Notes: how the defect capacity of pattern shifting responds when the blank can also be rotated

The question
An EUV mask blank carries n defects. Before the pattern is written I may shift it relative to the blank, and I may turn the blank by quarter turns, so that every defect ends up under absorber. How many defects can I accept, and how does that number respond if I
(1) withdraw the rotation,
(2) write a pattern that is itself rotationally symmetric,
(3) halve the side of the shift window,
(4) demand a higher probability of success,
(5) raise the chance that a defect is hidden,
(6) add one large defect?
Each change starts from the same reference case. I predict sign and size first and calculate afterwards.

The model
The shifts fill a square window of assumed side W = 4000 nm, centred on zero shift. I divide it into square cells of assumed side ℓ = 200 nm and try the cell centres. One orientation then offers K₀ = (W/ℓ)² = 400 trial positions, and four orientations offer K = 4K₀ = 1600.

At a trial position each defect sits at some site of the pattern and is hidden there with assumed probability p = 0.7. I take the outcomes at sites in different, non-overlapping cells as independent. I also take the windows swept by different defects, in all orientations, as non-overlapping.

For a single defect at distance r from the rotation axis, r ≥ W is enough to keep its own four windows apart. A quarter turn moves it by √2·r and a half turn by 2r. The larger Cartesian component of a displacement is at least its length divided by √2, hence at least r here, and two squares of side W whose centres differ by W or more along one axis do not overlap.

The capacity
All n defects are hidden at one position with probability pⁿ. All K positions fail with probability (1 − pⁿ)ᴷ. The probability that at least one position works is therefore

P(n) = 1 − (1 − pⁿ)ᴷ.

I require P(n) ≥ P, with the target P = 0.99. This means pⁿ ≥ 1 − (1 − P)^(1/K). Taking logarithms and dividing by ln p, which is negative and so reverses the inequality, I get

n ≤ ν, with ν = ln[1 − (1 − P)^(1/K)] / ln p.

The accepted number of defects is the integer part of ν. I keep ν itself as well, because it shows changes that the integer part can conceal.

For the predictions I write c = ln(1/p), L = ln[1/(1 − P)] and x = L/K. Then

ν = −ln(1 − e^(−x)) / c.

The target and the number of positions enter through the single ratio x, and the hiding probability enters through c alone. Differentiating at fixed P and p gives

dν/d(ln K) = (1/c) · x/(eˣ − 1).

Since eˣ > 1 + x for x > 0, this slope is positive and smaller than 1/c. Integrating over ln K gives my working rule: multiplying K by m > 1 raises ν by less than (ln m)/c. As K → ∞, x → 0 and (1 − e^(−x))/x → 1, so ν approaches (ln K − ln L)/c. The growth is logarithmic in that limit, and the rule becomes an equality.

Reference case, with rotation: ν = 16.4, so I accept 16 defects.

Change 1: the rotation is withdrawn
Reasoning. K falls by a factor of 4, so the capacity falls. It does not fall by a factor of 4, because K acts through its logarithm. The rule limits the loss to (ln 4)/c = 3.89 defects.

Calculation. Let s = e^(−L/(4K₀)). The bracket in ν is 1 − s⁴ without rotation and 1 − s with it. Their ratio is 1 + s + s² + s³, so the loss is

G = ln(1 + s + s² + s³)/c = 3.87.

Because s < 1, this lies below (ln 4)/c, as predicted. The capacity drops to ν = 12.5, and I accept 12 defects.

The same change looks far more drastic if I hold the number of defects fixed. Four times as many independent positions raise the probability of failure to its fourth power. For a blank with 16 defects, failure has probability 0.264 without rotation and 0.00486 with it. A large change in risk thus corresponds to a modest change in capacity.

Change 2: the pattern is rotationally symmetric
Reasoning. The factor 4 assumed that a rotated blank meets new pattern sites with independent outcomes. Symmetry destroys that independence. Let A be the region of the pattern in which a defect is hidden, R a quarter turn about the axis, and t a shift. A defect at r is hidden after rotation and shift if Rr + t lies in A. If A is unchanged by R, this is the same condition as r + R⁻¹t lying in A. But R⁻¹t is another shift in my square grid, and I have already tried it in the first orientation. The same holds for all defects together, so the rotated trials repeat the unrotated ones. For fourfold symmetry I predict that the whole benefit G disappears.

If A is unchanged by a half turn but not by a quarter turn, orientations half a turn apart repeat each other. Two independent sets of positions remain, provided that sites not related by the half turn keep independent outcomes. K is then halved, and the loss must be below (ln 2)/c = 1.943.

Calculation. Fourfold symmetry gives K = K₀ and ν = 12.5, the value without rotation. Twofold symmetry gives K = 2K₀ and ν = 14.5, a loss of 1.939; I accept 14 defects. Before I credit the rotation with a factor of 4, I therefore have to check the symmetry of the pattern.

Change 3: the side of the shift window is halved
Reasoning. I keep the rotation and the cell side ℓ. The number of positions goes with the area of the window, so halving the side divides K by 4. The loss must equal that of Change 1 exactly, although the cause is different.

Calculation. With side W/2, K = 4(W/2ℓ)² = 400, which is K₀. The capacity is ν = 12.5. In this model the four orientations are worth the same as a doubled window side.

Change 4: the target is raised from 0.99 to 0.999
Reasoning. A stricter target lowers the capacity. The permitted probability of failure shrinks by a factor of 10, which might suggest a heavy loss. But the target enters through L, the logarithm of that probability, and L grows by a factor of 1.5. Since ν depends on L/K, this is equivalent to dividing K by the same factor. The loss must be below (ln 1.5)/c = 1.137, and it is smaller than the loss from withdrawing the rotation, which divides K by 4.

Calculation. ν = 15.3, a loss of 1.135. I accept 15 defects.

Change 5: the hiding probability rises from 0.7 to an assumed 0.8
Reasoning. Each defect is easier to hide, so the capacity rises. Here the response is a factor and not an added term: at fixed K and P the numerator of ν stays put, and ν scales as 1/ln(1/p). I hold ℓ fixed, so K does not change. The predicted factor is

ln(1/0.7) / ln(1/0.8) = 1.60.

Calculation. ν = 26.2, and I accept 26 defects. The benefit of rotation grows by the same factor, from 3.87 to 6.19 defects, because both capacities in that difference scale together.

I can also ask how many more positions would give this capacity at the old p. Solving P(n) = P for K at n = 26.2 gives

K = ln(1 − P)/ln(1 − pⁿ),

which is 33.2 times the reference K. Rotation supplied a factor of 4. The modest rise in p does what a much larger multiplication of positions would have to do.

The capacity ν is plotted against the number of trial positions K, on a logarithmic axis, for the reference case (p = 0.7, P = 0.99), for the stricter target P = 0.999 at the same p, and for the higher hiding probability p = 0.8 at the reference target. The stricter target shifts the nearly straight reference curve down slightly, whereas the higher p makes it steeper. The horizontal line at ν = 26.2 meets the curve for p = 0.8 at the reference K, but the reference curve only at 33.2 times that number of positions.

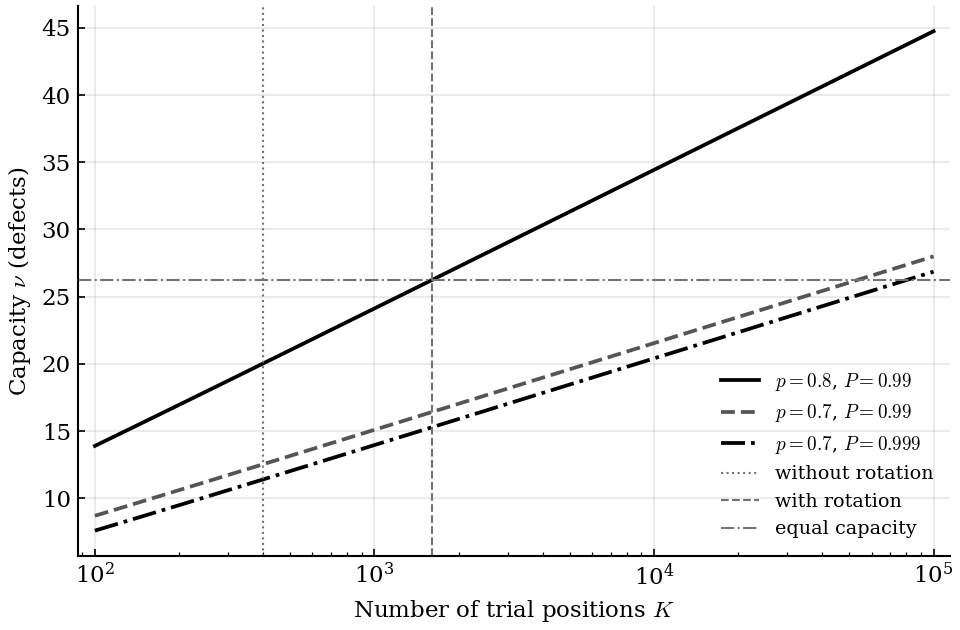

Change 6: one large defect is added
Reasoning. Let the large defect be hidden with an assumed probability b = 0.2, independently of the others. Beside m ordinary defects, the success probability of one position becomes b·pᵐ. The condition on m is then

m ≤ ν − ln(1/b)/c.

The large defect uses up the room of ln(1/b)/c ordinary ones. Since b is below 1/4, ln(1/b) exceeds ln 4, and the cost must exceed everything that rotation provides.

Calculation. The cost is 4.51 ordinary defects, against a rotation benefit of 3.87. The limit on m is 11.9, so the blank may carry 11 ordinary defects beside the large one. Without rotation and without the large defect it could carry 12.

The break-even case follows by setting ln(1/b)/c = G:

b = 1/(1 + s + s² + s³) = 0.2511.

This is slightly above 1/4. Rotation pays for one additional defect if that defect is hidden with at least this probability; a defect that is harder to hide leaves the rotated blank with a lower limit on ordinary defects than the unrotated blank had without it.